# Margin comments on the cubic step free energy and the 3/2 facet edge

Under the premises listed next, a crystal surface carrying $\rho$ non-crossing steps per unit length has the free energy per unit projected area

$$f(\rho)=\gamma_0+\beta\rho+g\rho^3,\qquad g=\frac{(\pi k_BT)^2\lambda^2}{6B},\qquad \lambda(\lambda-1)=\frac{AB}{(k_BT)^2}.\tag{1}$$

This is the Gruber–Mullins–Pokrovsky–Talapov expansion. Its Legendre transform is a profile that leaves the facet edge $x_0$ as $(x-x_0)^{3/2}$.

**At "non-crossing steps": the premises.**

1. The facet is a plane of constant $z$ with free energy $\gamma_0$ per unit area. Steps of height $a$ run along $y$ and descend toward $+x$. They are single-valued curves $x_1(y)<\dots<x_N(y)$.
2. A lone step has a free energy $\beta(\theta)$ per unit length, smooth and even in its angle $\theta$ to the $y$ axis. Its cost is kept to second order in the slope.
3. Every pair of steps, adjacent or not, repels with energy $A/l^2$ per unit length, where $l$ is the separation at equal $y$ and $A\ge0$.
4. The step pattern has period $L$ in $x$ and length $L_y$ in $y$. The limit $L_y\to\infty$ is taken first, then $N,L\to\infty$ at fixed $\rho=N/L$.

**At "stiffness": why $B$ differs from $\beta$.**

An element of slope $v=\tan\theta$ has length $\sqrt{1+v^2}\,dy$. Its cost per unit $y$ is

$$\beta(\arctan v)\sqrt{1+v^2}=\beta(0)+\tfrac12\left[\beta(0)+\beta''(0)\right]v^2+O(v^4).$$

Write $\beta=\beta(0)$ and $B=\beta(0)+\beta''(0)$, and take $B>0$. A configuration then has the weight $e^{-\mathcal E/k_BT}$, with

$$\mathcal E=\gamma_0LL_y+\int dy\left[N\beta+\frac B2\sum_i\left(\frac{dx_i}{dy}\right)^2+\sum_{i<j}\frac{A}{(x_i-x_j)^2}\right].$$

The path measure is normalised so that the Gaussian factor of a lone step integrates to one. The entropy of free wandering is thereby counted once, inside $\beta$. Over a distance $\Delta y$ a lone step makes a Gaussian displacement of variance

$$\langle\Delta x^2\rangle=\frac{k_BT}{B}\,\Delta y.\tag{2}$$

**At "steps are world lines": where the Hamiltonian comes from.**

Let $Z(x_1,\dots,x_N;y)$ be the weight of all configurations ending at the given positions, with the $\gamma_0$ and $\beta$ terms factored out. Advancing by $dy$ convolves $Z$ with the Gaussian of (2) in each coordinate and multiplies it by $e^{-V\,dy/k_BT}$, where $V$ is the pair sum. To first order in $dy$,

$$-k_BT\,\frac{\partial Z}{\partial y}=HZ,\qquad H=-\frac{(k_BT)^2}{2B}\sum_i\frac{\partial^2}{\partial x_i^2}+V.$$

This is an imaginary-time Schrödinger equation with $k_BT$ in place of $\hbar$ and $B$ in place of the mass. As $L_y\to\infty$ the lowest eigenvalue $E_0$ dominates, $Z\propto e^{-E_0L_y/k_BT}$, so

$$f=\gamma_0+\beta\rho+E_0/L.\tag{3}$$

**At "free fermions": the case $A=0$.**

Discarding paths that meet makes $Z$ vanish wherever two coordinates coincide. A function on the ordered region with this boundary condition extends antisymmetrically to all orderings, and every antisymmetric function obeys the condition. The eigenvalue problem is therefore that of spinless fermions, which are free when $A=0$.

Take $N$ odd. Carrying one step around the period is then an even permutation, so the wave numbers are $2\pi m/L$ with integer $m$. The ground state fills $|m|\le(N-1)/2$, for which $\sum m^2=N(N^2-1)/12$. Hence

$$E_0=\frac{(\pi k_BT)^2}{6B}\,\frac{N(N^2-1)}{L^2}.\tag{4}$$

Insertion in (3) gives (1) with $\lambda=1$. Each step loses an entropy per unit length proportional to $\rho^2$, and there are $\rho$ steps per unit width, so the first term beyond $\beta\rho$ is cubic.

**At "$\lambda$": the case $A>0$.**

The fermions now interact, and their ground state can be written down. Put $w=\pi/L$ and $x_{ij}=x_i-x_j$. Summing over periodic images replaces $1/x_{ij}^2$ by $w^2/\sin^2wx_{ij}$. Try Sutherland's product

$$\psi=\prod_{i<j}|\sin wx_{ij}|^\lambda .$$

With $c_{ij}=\cot wx_{ij}$, its logarithmic derivative is $\partial_i\ln\psi=\lambda w\sum_{j\ne i}c_{ij}$. Differentiating again,

$$\frac1\psi\sum_i\partial_i^2\psi=-2\lambda w^2\sum_{i<j}\frac1{\sin^2wx_{ij}}+2\lambda^2w^2\left[\sum_{i<j}c_{ij}^2+\sum_{i<j<k}\left(c_{ij}c_{ik}+c_{ji}c_{jk}+c_{ki}c_{kj}\right)\right].$$

Because $x_{ij}+x_{jk}+x_{ki}=0$, the addition theorem for the cotangent makes each three-step bracket equal to $-1$. Also $c_{ij}^2=1/\sin^2wx_{ij}-1$. The numbers of pairs and triples add up to $N(N^2-1)/6$, so

$$\frac1\psi\sum_i\partial_i^2\psi=2\lambda(\lambda-1)\sum_{i<j}\frac{w^2}{\sin^2wx_{ij}}-\frac{\lambda^2w^2}{3}N(N^2-1).$$

In $H\psi$ the first term cancels the potential if $\lambda(\lambda-1)=AB/(k_BT)^2$. Of the two roots, the one for which $\psi$ vanishes at contact is

$$\lambda=\frac12+\sqrt{\frac14+\frac{AB}{(k_BT)^2}}\;\ge1 .$$

This $\psi$ is positive throughout the ordered region and is therefore the ground state. Its eigenvalue is $\lambda^2$ times (4), and (3) becomes (1). Kinetic and potential terms both scale as an inverse length squared, which is why the repulsion changes the coefficient of $\rho^3$ and leaves the power unchanged.

**At "Legendre transform": why it gives the shape.**

Describe a curved surface $z(\mathbf r)$, $\mathbf r=(x,y)$, by the step density vector $\boldsymbol\rho=-\nabla z/a$. Assume that $\boldsymbol\rho$ varies slowly over one step spacing, so that the free energy of a uniform surface applies locally. Assume also that $f(\boldsymbol\rho)$ is convex and even in $\rho_y$. Equilibrium minimises

$$G=\int\left[f(\boldsymbol\rho)-Pz\right]dx\,dy$$

at fixed boundary heights, where $P>0$ is the Lagrange multiplier for the crystal volume. The following surface is the minimiser, provided the prescribed boundary heights lie on it:

$$z(\mathbf r)=\frac a\kappa\,\min_{\boldsymbol\rho}\left[f(\boldsymbol\rho)-\kappa\,\boldsymbol\rho\cdot\mathbf r\right],\qquad\kappa=\frac{Pa}{2}.\tag{5}$$

To prove this, call the minimiser $\boldsymbol\rho_*$. Differentiating (5) gives $\nabla z=-a\boldsymbol\rho_*$, so $\boldsymbol\rho_*$ is the local step density. By its definition, $f(\boldsymbol\rho)-f(\boldsymbol\rho_*)\ge\kappa\,\mathbf r\cdot(\boldsymbol\rho-\boldsymbol\rho_*)$ for any $\boldsymbol\rho$. A competing surface $z+\delta z$ with the same boundary heights has $\boldsymbol\rho-\boldsymbol\rho_*=-\nabla\delta z/a$. Integration by parts gives

$$\delta G\ge\int\left[\frac\kappa a\,\nabla\cdot\mathbf r-P\right]\delta z\,dx\,dy=0 .$$

The factor $1/2$ in $\kappa$ thus comes from $\nabla\cdot\mathbf r=2$. The argument needs no derivative of $f$, so it covers the facet, where $f$ has a cusp.

**At "3/2": exponent and amplitude.**

On the line $y=0$, convexity and evenness put the minimum at $\rho_y=0$. On the side where the steps descend toward $+x$, it remains to minimise $\gamma_0+(\beta-\kappa x)\rho+g\rho^3$ over $\rho\ge0$.

For $x\le x_0=\beta/\kappa$ the minimum lies at $\rho=0$. This is the facet, at height $z_0=a\gamma_0/\kappa$. For $x>x_0$ the condition $3g\rho^2=\kappa(x-x_0)$ holds, and the minimum value is $\gamma_0-2g\rho^3$. Therefore

$$\rho=\sqrt{\frac{\kappa(x-x_0)}{3g}},\qquad z_0-z=\frac{2a\sqrt{2B\kappa}}{3\pi\lambda k_BT}\,(x-x_0)^{3/2}.\tag{6}$$

The slope is continuous at the edge, while the curvature diverges as $(x-x_0)^{-1/2}$. The repulsion divides the amplitude by $\lambda$.

Between the edge and $x$ lie $n=(z_0-z)/a$ steps. By (6), the fractional change of $\rho$ over one step spacing is $\rho^{-2}\,d\rho/dx=1/(3n)$. The premise of slow variation thus requires $n\gg1$.

**At "Ising corner": the model and its lone step.**

Let the occupied sites of a nearest-neighbour Ising lattice gas be cubes of side $a$ filling an octant. Remove $h(X,Y)$ cubes from the top of the column with non-negative integer coordinates $X,Y$, and admit those configurations in which $h$ is non-increasing in both. Each removal takes away three exposed faces and uncovers three others, so all these configurations have the same bond energy. That constant is dropped. The remaining weight is $e^{-\varepsilon}$ per removed cube, with $\varepsilon=Pa^3/k_BT$.

Choose $x=-a(X+Y)/\sqrt2$, $y=a(X-Y)/\sqrt2$ and $z=-ah$. The top facet has $\gamma_0=z_0=0$, and $A=0$. Each link of a step advances $y$ by $a/\sqrt2$ and changes $x$ by $\pm a/\sqrt2$. A link therefore has entropy $k_B\ln2$ and variance $a^2/2$. With (2) and (1),

$$\beta=-\frac{\sqrt2\,k_BT\ln2}{a},\qquad B=\frac{\sqrt2\,k_BT}{a},\qquad g=\frac{\pi^2k_BT\,a}{6\sqrt2}.\tag{7}$$

Here $\beta$ is negative because it consists of entropy alone.

**At "known limit shape": the corner at any step density.**

At fixed $y$ the allowed step positions are $b=\sqrt2\,a$ apart, and steps may coincide but not cross. Displacing the $i$th step by $ib$ turns them into paths that share no site, on a ring of $L/b+N$ sites. With $\sigma=b\rho$, the filling of this ring is $\nu=\sigma/(1+\sigma)$.

These paths cannot cross without sharing a site, so the Lindström–Gessel–Viennot theorem makes their transfer matrix a determinant of one-step matrices. Its eigenvalues are products of $N$ one-step eigenvalues $e^{ik/2}+e^{-ik/2}=2\cos(k/2)$ with distinct $k$ in $(-\pi,\pi)$. The largest product fills $|k|<\pi\nu$. The free energy per site and row of links, in units of $k_BT$, is then

$$\varphi(\nu)=-\frac1\pi\int_0^{\pi\nu}\ln\left(2\cos\frac k2\right)dk,\qquad\varphi'(\nu)=-\ln\left(2\cos\frac{\pi\nu}2\right).$$

There are $(1+\sigma)/a^2$ sites per unit projected area. Using $\varphi=-\nu\ln2+\pi^2\nu^3/24+O(\nu^5)$,

$$\frac{a^2f}{k_BT}=(1+\sigma)\,\varphi(\nu)=-\sigma\ln2+\frac{\pi^2}{24}\sigma^3-\frac{\pi^2}{12}\sigma^4+O(\sigma^5).\tag{8}$$

With $\sigma=\sqrt2\,a\rho$, the linear and cubic terms reproduce $\beta$ and $g$ of (7).

Now apply (5) to the unexpanded form of (8), through $\kappa x=df/d\rho$ and $z=(a/\kappa)(f-\rho\,df/d\rho)$. Since $d\nu/d\sigma=(1-\nu)^2$, the section $y=0$ of the limit shape is

$$x=\sqrt2\,\ell\left[\varphi+(1-\nu)\varphi'\right],\qquad z=\ell\left[\varphi-\nu\varphi'\right],\qquad\ell=\frac{2a}{\varepsilon}.\tag{9}$$

The facet edge is at $\nu=0$, where $x_0=-\sqrt2\,\ell\ln2$. At $\nu=2/3$ the derivative $\varphi'$ vanishes and $X=Y=h$, so this point lies on the body diagonal of the corner.

**At "next to the facet": the first correction.**

Put $\xi=(x-x_0)/(\sqrt2\,\ell)$. By (5) and (8), $-z/\ell$ is the maximum over $\sigma$ of $\xi\sigma-\pi^2\sigma^3/24+\pi^2\sigma^4/12-\dots$ Without the quartic term the maximum is $\pi^2\sigma_0^3/12$, reached at $\sigma_0=\sqrt{8\xi}/\pi$. To first order, the quartic term adds its own value at $\sigma_0$, which gives

$$-\frac z\ell=\frac{4\sqrt2}{3\pi}\,\xi^{3/2}\left[1+\sigma_0+O(\xi)\right].\tag{10}$$

The leading factor is (6) evaluated with (7). For this corner the 3/2 law therefore holds where both $n\gg1$ and $\sigma_0\ll1$.

**At the corner, in numbers.**

Take a model crystal at $T=$ 300 K with an assumed lattice constant $a=$ 0.3 nm and an assumed $\varepsilon=$ 10⁻⁶. Equation (7) gives $\beta=$ −84.5 meV/nm, $B=$ 122 meV/nm and $g=$ 9.02 meV nm. The scale of the rounding is $\ell=$ 6.00 × 10⁵ nm, and the facet edge lies at $x_0=$ −5.88 × 10⁵ nm. The table compares the depth $-z$ of the limit shape (9) with that of the 3/2 law (6) at the same $x$.

| $\nu$ | $x-x_0$ (nm) | Depth from (9) (nm) | Depth from (6) (nm) | Ratio | $1+\sigma_0$ |
|---|---|---|---|---|---|
| 0.03 | 924 | 13.3 | 12.9 | 1.031 | 1.030 |
| 0.1 | 9810 | 496 | 448 | 1.108 | 1.097 |
| 0.3 | 7.82 × 10⁴ | 1.40 × 10⁴ | 1.01 × 10⁴ | 1.386 | 1.273 |
| 2/3 | 3.14 × 10⁵ | 1.94 × 10⁵ | 8.11 × 10⁴ | 2.391 | 1.548 |

On the body diagonal the depth is more than twice that given by (6), and the ratio falls toward one as the edge is approached. The first row lies about 44 steps below the facet. There the limit shape is deeper than the 3/2 law by 3.1 percent, against 3.0 percent from the correction term in (10).

The limit shape (9) and the 3/2 law (6) leave the facet together with zero slope, and the limit shape then falls faster. The figure shows both on the section $y=0$ as $z/\ell$ against $\xi$, a form independent of $T$, $a$ and $\varepsilon$. The corrected law (10) follows the limit shape farther, but it too is clearly too shallow at the body diagonal, $\xi=$ 0.37.

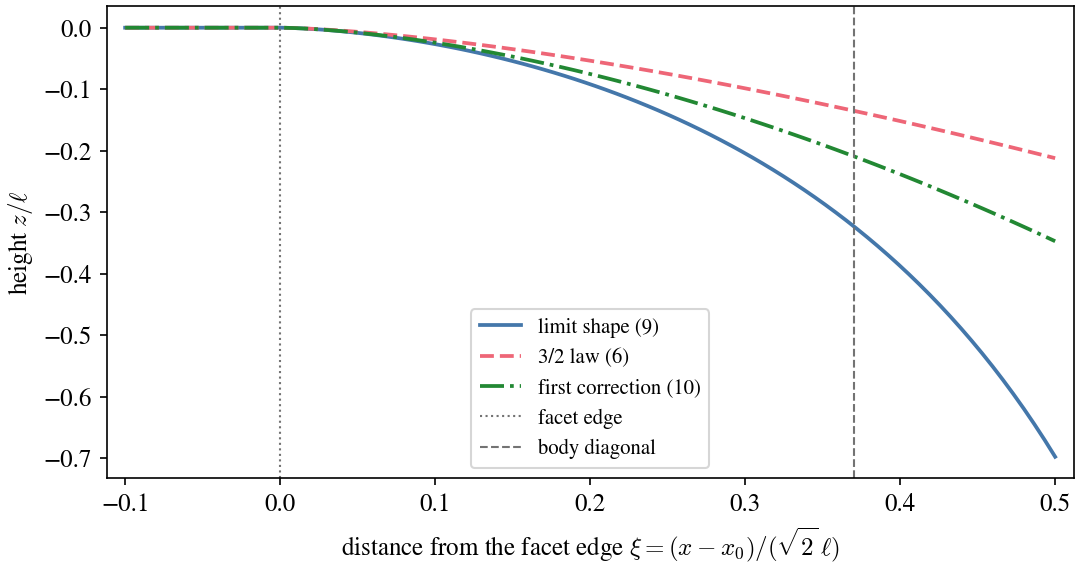

